\section{Steady-state uncertainty of a tracked gauge bias}

\subsection{A drifting bias and a noisy monitor}

An overlay tool reports the displacement between two patterned layers on a wafer. Its bias is the mean reported displacement minus the true one. Once per lot the tool measures a reference wafer, whose true overlay is taken to be known and constant. We follow one component of the displacement and write $y_k$ for the reported value minus the true value at lot $k=1,2,\dots$. The bias $b_k$ is modelled as a random walk, and each monitor reading as the bias plus noise:
\begin{equation}
b_k=b_{k-1}+w_k \quad (k\ge 2), \qquad y_k=b_k+v_k \quad (k\ge 1).
\label{eq:model}
\end{equation}
The premises are as follows. The steps $w_k$ have mean zero and variance $q>0$. The noise terms $v_k$ have mean zero and variance $r>0$. All the $w_k$ and $v_k$ are mutually uncorrelated, and $q$ and $r$ are known and the same for every lot. The initial bias $b_1$ is an unknown constant. No particular distribution is assumed unless it is stated. Both $q$ and $r$ have the dimension of a squared length, and their ratio is written $\rho=q/r$.

Let $\hat b_k$ be an estimate of $b_k$ formed after reading $y_k$ has been taken, and define its error by
\begin{equation}
e_k=\hat b_k-b_k .
\end{equation}
The variance of $e_k$ is the \emph{post-reading} error variance. If the same estimate is used for the next lot before a new reading is taken, its error is $\hat b_k-b_{k+1}=e_k-w_{k+1}$. For an estimate linear in the readings, the variance of this error, the \emph{pre-reading} variance, is larger by $q$. A product measurement is corrected by subtracting the current estimate, so the error of the estimate passes into the corrected value with its sign reversed.

The bias itself has variance $(k-1)q$, which grows without bound. Taking the latest reading as the estimate gives an error variance $r$ at every lot. Including earlier readings averages the noise, but those readings refer to earlier values of the bias. We first find the best balance in the smallest tracker that has a memory, and then compare it with the best unbiased linear estimate that can be formed from the whole record.

\subsection{The smallest tracker: one stored number, one weight}

The tracker stores its previous estimate and nothing else. It combines that number with the new reading, using a fixed weight $\lambda$:
\begin{equation}
\hat b_k=(1-\lambda)\,\hat b_{k-1}+\lambda\,y_k, \qquad \hat b_1=y_1 .
\label{eq:ewma}
\end{equation}
Repeated substitution shows that a reading taken $l$ lots ago, other than the first, carries the weight $\lambda(1-\lambda)^l$. The estimate is therefore an exponentially weighted moving average (EWMA). Subtracting $b_k$ from both sides of \eqref{eq:ewma} and using \eqref{eq:model} gives
\begin{equation}
e_k=(1-\lambda)(e_{k-1}-w_k)+\lambda v_k, \qquad e_1=v_1 .
\label{eq:error}
\end{equation}
The unknown $b_1$ has dropped out, and every $e_k$ has mean zero. The error $e_{k-1}$ is a linear combination of steps and noise terms with indices up to $k-1$, so it is uncorrelated with $w_k$ and $v_k$. The variance $V_k$ of $e_k$ thus obeys
\begin{equation}
V_k=(1-\lambda)^2(V_{k-1}+q)+\lambda^2 r, \qquad V_1=r .
\label{eq:varrec}
\end{equation}
This is a linear recursion with multiplier $(1-\lambda)^2$. For $0<\lambda<2$ the multiplier is less than one, and
\begin{equation}
V_k=V+(r-V)(1-\lambda)^{2(k-1)}
\label{eq:transient}
\end{equation}
converges to the fixed point
\begin{equation}
V(\lambda)=\frac{(1-\lambda)^2}{\lambda(2-\lambda)}\,q+\frac{\lambda}{2-\lambda}\,r .
\label{eq:V}
\end{equation}
The first term is the drift part, which comes from steps that the tracker has not yet followed. It diverges as $\lambda\to0$ and vanishes at $\lambda=1$. The second is the noise part, which comes from the monitor noise admitted into the estimate. It rises from zero to $r$ over the same interval.

Differentiation gives
\begin{equation}
\frac{dV}{d\lambda}=\frac{2\left[r\lambda^2-q(1-\lambda)\right]}{\lambda^2(2-\lambda)^2}.
\label{eq:dV}
\end{equation}
The bracket increases with $\lambda$ for $\lambda>0$. It equals $-q$ at $\lambda=0$ and $r$ at $\lambda=1$. Hence $V$ has a single minimum on $0<\lambda<2$, at a weight $\lambda_*$ between zero and one that satisfies
\begin{equation}
r\lambda_*^2=q(1-\lambda_*).
\label{eq:opt}
\end{equation}
Call the minimum value $P$. Using \eqref{eq:opt} to eliminate $q$ from \eqref{eq:V}, we find
\begin{equation}
P=\frac{1-\lambda_*}{2-\lambda_*}\,r\lambda_*+\frac{1}{2-\lambda_*}\,r\lambda_*=r\lambda_* .
\label{eq:split}
\end{equation}
At the optimum the drift part is therefore $1-\lambda_*$ times the noise part. Substituting $\lambda_*=P/r$ into \eqref{eq:opt} yields
\begin{equation}
P(P+q)=qr ,
\label{eq:quad}
\end{equation}
and the positive root of this quadratic is the result:
\begin{equation}
P=-\frac q2+\sqrt{\frac{q^2}{4}+qr}, \qquad \lambda_*=\frac Pr=-\frac\rho2+\sqrt{\frac{\rho^2}{4}+\rho}.
\label{eq:result}
\end{equation}
The best weight depends on the two variances through their ratio. Multiplying both by a common factor multiplies $P$ by that factor and leaves $\lambda_*$ unchanged.

\subsection{Slow drift, fast drift and a mistuned weight}

Equation \eqref{eq:quad} says that $\sqrt{qr}$ is the geometric mean of the post-reading variance $P$ and the pre-reading variance $P+q$, so it lies between them. The square root in \eqref{eq:result} exceeds $\sqrt{qr}$, which supplies a lower bound on $P$ as well:
\begin{equation}
\sqrt{qr}-\frac q2<P<\sqrt{qr}.
\label{eq:bounds}
\end{equation}
The ratio $P/\sqrt{qr}$ thus falls short of one by less than $\sqrt\rho/2$. Expanding the square root for small $\rho$ gives
\begin{equation}
P=\sqrt{qr}\left[1-\frac{\sqrt\rho}{2}+\frac\rho8+O(\rho^2)\right].
\label{eq:series}
\end{equation}
For $q\ll r$ we obtain $P\simeq\sqrt{qr}$ and $\lambda_*\simeq\sqrt{q/r}$. The standard uncertainty of the bias, defined as $\sqrt P$, is then approximately $(qr)^{1/4}$. In this limit, halving the standard deviation of the monitor noise halves $P$ and reduces the standard uncertainty by a factor $\sqrt2$.

For fast drift, rewrite \eqref{eq:quad} as $r-P=P^2/q$. Since $P<r$, the right side is less than $r^2/q$, and so $1-\lambda_*<r/q$. When $q\gg r$ the best tracker approaches the rule of using the latest reading alone, and $P$ approaches $r$.

The cost of any other weight follows by completing a square. Equation \eqref{eq:quad} is equivalent to $\lambda_*=(P+q)/(P+q+r)$, and therefore
\begin{equation}
(1-\lambda)^2(P+q)+\lambda^2r=P+(P+q+r)(\lambda-\lambda_*)^2 .
\end{equation}
Subtracting this from the fixed-point equation $V=(1-\lambda)^2(V+q)+\lambda^2r$ and solving for $V-P$ gives
\begin{equation}
V(\lambda)-P=\frac{(P+q+r)(\lambda-\lambda_*)^2}{\lambda(2-\lambda)} .
\label{eq:excess}
\end{equation}
A small error in the weight raises the variance in second order.

The errors $e_k$ cannot be read from the monitor record, because the $b_k$ are unknown. A mistuned weight nevertheless shows in the residuals
\begin{equation}
z_k=y_k-\hat b_{k-1}=v_k-(e_{k-1}-w_k),
\end{equation}
which are formed from the readings. In the steady state their variance is $V+q+r$. The part of $z_{k+1}$ that is correlated with $z_k$ is $-e_k$, so \eqref{eq:error} gives the covariance of successive residuals as $(1-\lambda)(V+q)-\lambda r$. Inserting \eqref{eq:V} and dividing by the variance, we obtain the correlation coefficient
\begin{equation}
\kappa(\lambda)=\frac{q(1-\lambda)-r\lambda^2}{q+2\lambda r}.
\label{eq:kappa}
\end{equation}
Its numerator is the negative of the bracket in \eqref{eq:dV}. Successive residuals are positively correlated when the weight is too small, negatively correlated when it is too large, and uncorrelated at $\lambda_*$.

\subsection{Numbers for a model overlay tool}

Take a model tool with an assumed monitor noise variance $r=0.2$~nm$^2$ and an assumed step variance $q=0.01$~nm$^2$ per lot. All the numbers that follow belong to this model. The standard deviations are 0.447~nm for the noise and 0.100~nm for a step, and $\rho=0.0500$. Equation \eqref{eq:result} gives
\begin{equation}
P=0.0400\ \mathrm{nm}^2, \qquad \lambda_*=0.200, \qquad \sqrt P=0.200\ \mathrm{nm}.
\end{equation}
Between readings the error variance rises to $P+q=0.0500$~nm$^2$, corresponding to a standard uncertainty of 0.224~nm. Each reading removes the variance $q$ that the preceding step added.

The slow-drift formula gives $\sqrt{qr}=0.0447$~nm$^2$, which exceeds $P$ by 11.8\%. The lower bound in \eqref{eq:bounds} is 0.0397~nm$^2$. A tracker run with the slow-drift weight $\sqrt\rho=0.224$ has a weight too large by the same percentage, but by \eqref{eq:excess} its variance exceeds $P$ by the smaller amount of 0.88\%.

Table~\ref{tab:weights} shows larger departures from the optimum. Halving the weight raises the variance by 33\%, and the drift part then dominates. Doubling it raises the variance by 39\%, and the noise part dominates. Using the latest reading alone gives 5 times the minimum variance.

How closely must the weight be tuned? The plot shows $V(\lambda)$ and its two parts from \eqref{eq:V} against the weight on a logarithmic axis, for $q=0.01$~nm$^2$ and $r=0.2$~nm$^2$. The falling drift part and the rising noise part add to a broad minimum that touches the line $P=0.0400$~nm$^2$ at $\lambda_*=0.200$, so a small error in the weight costs little, while a weight far to either side multiplies the variance several times.

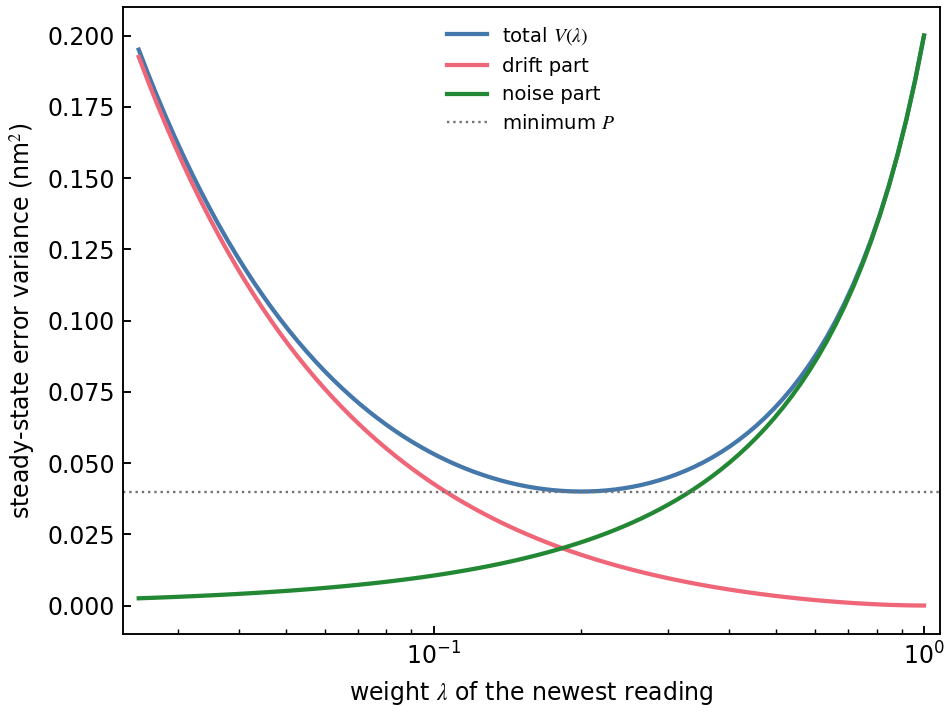

\begin{table}[ht]
\centering
\caption{Steady state of the one-number tracker for the model tool, from \eqref{eq:V} and \eqref{eq:kappa}. The drift part, the noise part and $V$ are in nm$^2$.}
\label{tab:weights}
\begin{tabular}{lccccc}
\hline
Choice & $\lambda$ & Drift part & Noise part & $V$ & $\kappa$\\
\hline
$\lambda_*/2$ & 0.100 & 0.0426 & 0.0105 & 0.0532 & $0.140$\\
$\lambda_*$ & 0.200 & 0.0178 & 0.0222 & 0.0400 & $0$\\
$2\lambda_*$ & 0.400 & 0.0056 & 0.0500 & 0.0556 & $-0.153$\\
Latest reading & 1 & 0 & 0.2000 & 0.2000 & $-0.488$\\
\hline
\end{tabular}
\end{table}

\subsection{The general statement: arbitrary weights on the whole record}

So far $P$ is a minimum over one parameter. Now keep all $n$ readings and allow each its own weight:
\begin{equation}
\hat b_n=\sum_{j=1}^n a_jy_j, \qquad \sum_{j=1}^n a_j=1 .
\label{eq:linear}
\end{equation}
The constraint is the condition for the error to have mean zero whatever the value of $b_1$. Introduce the cumulative weights $A_j=a_1+\dots+a_j$, with $A_0=0$ and $A_n=1$. The step $w_j$ is contained in $b_n$ but is missing from the readings $y_1,\dots,y_{j-1}$, whose total weight is $A_{j-1}$. Hence
\begin{equation}
e_n=\sum_{j=1}^n a_jv_j-\sum_{j=2}^n A_{j-1}w_j ,
\label{eq:en}
\end{equation}
and, since all the terms are uncorrelated,
\begin{equation}
\mathrm{Var}(e_n)=r\sum_{j=1}^n(A_j-A_{j-1})^2+q\sum_{j=1}^{n-1}A_j^2 .
\label{eq:form}
\end{equation}
Let $P_n$ be the minimum of this expression. For $n=1$ there is no freedom and $P_1=r$. For $n=2$ the variance is $r[A_1^2+(1-A_1)^2]+qA_1^2$, which is least at $A_1=r/(2r+q)$, giving
\begin{equation}
a_2=\frac{r+q}{2r+q}, \qquad P_2=\frac{r(r+q)}{2r+q}=ra_2 .
\end{equation}
With two readings, the minimum variance is already $r$ times the weight of the newest one.

For general $n$, the form \eqref{eq:form} is strictly convex in $A_1,\dots,A_{n-1}$, so its stationary point is its minimum. Setting the derivatives to zero gives
\begin{equation}
A_{j+1}-2A_j+A_{j-1}=\rho A_j, \qquad j=1,\dots,n-1 .
\label{eq:chain}
\end{equation}
The solutions of this difference equation are combinations of $e^{j\theta}$ and $e^{-j\theta}$, where $\theta>0$ is defined by
\begin{equation}
\cosh\theta=1+\frac\rho2, \qquad\mbox{so that}\qquad r\sinh\theta=\sqrt{\frac{q^2}{4}+qr}.
\label{eq:theta}
\end{equation}
The end conditions $A_0=0$ and $A_n=1$ select
\begin{equation}
A_j=\frac{\sinh j\theta}{\sinh n\theta}.
\label{eq:A}
\end{equation}
To evaluate the minimum, sum the first term of \eqref{eq:form} by parts and use \eqref{eq:chain} in the form $a_{j+1}-a_j=\rho A_j$:
\begin{equation}
\sum_{j=1}^n a_j(A_j-A_{j-1})=a_n-\sum_{j=1}^{n-1}A_j(a_{j+1}-a_j)=a_n-\rho\sum_{j=1}^{n-1}A_j^2 .
\end{equation}
After multiplication by $r$ the last sum cancels the second term of \eqref{eq:form}, leaving $P_n=ra_n$ for every $n$. The addition formula for the hyperbolic sine gives $a_n=1-A_{n-1}=1-\cosh\theta+\sinh\theta\coth n\theta$. With \eqref{eq:theta} this becomes
\begin{equation}
P_n=-\frac q2+\sqrt{\frac{q^2}{4}+qr}\;\coth n\theta .
\label{eq:Pn}
\end{equation}
Since $\coth n\theta$ decreases to one, $P_n$ decreases to the value $P$ of \eqref{eq:result}. Under the premises of \eqref{eq:model}, no unbiased linear estimate of $b_n$ from $y_1,\dots,y_n$ has an error variance below $P$, however long the record.

If the steps and noise terms are jointly Gaussian, the bound extends to nonlinear estimates. Consider any estimate that shifts by a constant when that constant is added to all the readings, so that it does not favour any origin of the overlay scale. Its difference from the best linear estimate is unchanged by such a shift. That difference is therefore a function $g$ of the successive differences
\begin{equation}
d_j=y_j-y_{j-1}=w_j+v_j-v_{j-1}, \qquad j=2,\dots,n .
\end{equation}
From \eqref{eq:en}, the covariance of the best linear error $e_n$ with $d_j$ is $r(a_j-a_{j-1})-qA_{j-1}$, which vanishes by \eqref{eq:chain}. For jointly Gaussian variables this makes $e_n$ independent of the set of differences, and hence of $g$. The mean squared error of the competing estimate is then
\begin{equation}
\mathrm{E}\left[(e_n+g)^2\right]=P_n+\mathrm{E}\left[g^2\right]\ge P_n .
\end{equation}

\subsection{Comparison of the small tracker with the general optimum}

Equations \eqref{eq:result} and \eqref{eq:theta} give $\lambda_*=1-\cosh\theta+\sinh\theta$, that is,
\begin{equation}
1-\lambda_*=e^{-\theta}.
\label{eq:link}
\end{equation}
For a fixed age $l$ and $n\to\infty$, \eqref{eq:A} gives $A_{n-l}\to e^{-l\theta}$, so that
\begin{equation}
a_{n-l}\to e^{-l\theta}-e^{-(l+1)\theta}=\lambda_*(1-\lambda_*)^l .
\end{equation}
These are the weights of the one-number tracker. The exponential form, which was imposed in \eqref{eq:ewma}, emerges from the free minimisation. The small model thus reproduces both the limiting variance and the limiting weights of the general problem. The weights fall by a factor $e$ over $1/\theta$ lots, which is 4.48 lots for the model tool.

The two differ during start-up. According to \eqref{eq:A}, extending the record from $n-1$ to $n$ readings multiplies every earlier weight by the same factor, $\sinh[(n-1)\theta]/\sinh n\theta=1-P_n/r$. The best linear estimate therefore obeys
\begin{equation}
\hat b_n=\left(1-\frac{P_n}{r}\right)\hat b_{n-1}+\frac{P_n}{r}\,y_n .
\label{eq:kalman}
\end{equation}
This is the Kalman filter for \eqref{eq:model}. It also stores a single estimate, but its weight falls from one towards $\lambda_*$ as readings accumulate. For the tracker that uses $\lambda_*$ from the second reading onwards, \eqref{eq:transient} and \eqref{eq:link} give the excess variance, and \eqref{eq:Pn} gives that of the optimum:
\begin{equation}
V_n-P=r\,e^{-(2n-1)\theta}, \qquad P_n-P=\frac{2r\sinh\theta}{e^{2n\theta}-1}.
\label{eq:approach}
\end{equation}
Their ratio is
\begin{equation}
\frac{P_n-P}{V_n-P}=\frac{1-e^{-2\theta}}{1-e^{-2n\theta}},
\end{equation}
which equals one at $n=1$ and is less than one afterwards. Both excesses decay as $e^{-2n\theta}$ at large $n$, with the smaller coefficient belonging to the variable weight.

\begin{table}[ht]
\centering
\caption{Start-up for the model tool: the optimal weight of the newest reading, the least variance $P_n$, and the variance $V_n$ at the fixed weight $\lambda_*$.}
\label{tab:startup}
\begin{tabular}{cccc}
\hline
$n$ & $P_n/r$ & $P_n$ (nm$^2$) & $V_n$ (nm$^2$)\\
\hline
1 & 1.000 & 0.2000 & 0.2000\\
2 & 0.512 & 0.1024 & 0.1424\\
3 & 0.360 & 0.0720 & 0.1055\\
5 & 0.254 & 0.0508 & 0.0668\\
10 & 0.205 & 0.0410 & 0.0429\\
$\infty$ & 0.200 & 0.0400 & 0.0400\\
\hline
\end{tabular}
\end{table}

Table~\ref{tab:startup} lists the two sequences. By \eqref{eq:approach}, the variance comes within 1\% of $P$ after 13 readings with the variable weight and after 15 readings with the fixed weight.

\subsection{Choosing the monitoring interval}

Suppose that the reference wafer is read once every $m$ lots. The $m$ uncorrelated steps between readings add to a single step of variance $mq$, so \eqref{eq:result} applies with $q$ replaced by $mq$. Call the resulting post-reading variance $P^{(m)}$; the best weight is $P^{(m)}/r$. A lot measured $l$ steps after the latest reading, with $l=0,\dots,m-1$, is corrected with an error variance $P^{(m)}+lq$. The average over the cycle is
\begin{equation}
\bar P_m=P^{(m)}+\frac{(m-1)q}{2}=-\frac q2+\sqrt{\frac{m^2q^2}{4}+mqr}.
\label{eq:average}
\end{equation}
This increases with $m$ and reduces to $P$ at $m=1$. If the root-mean-square error of the bias correction over a cycle is to be at most $s$, the condition $\bar P_m\le s^2$ is a quadratic inequality in $m$, with the solution
\begin{equation}
m\le\frac2q\left[\sqrt{r^2+\left(s^2+\frac q2\right)^2}-r\right].
\label{eq:interval}
\end{equation}
For the model tool and an allowance $s=0.3$~nm, the right side is 4.28. The longest admissible interval is 4 lots, with a weight of 0.358 and a root-mean-square error of 0.294~nm. One more lot between readings raises the error to 0.313~nm. An allowance below $\sqrt P=0.200$~nm makes the right side of \eqref{eq:interval} less than one. With at most one reading per lot and an unbiased linear estimate formed from the readings up to the current lot, such an allowance requires a reduction of $q$ or of $r$.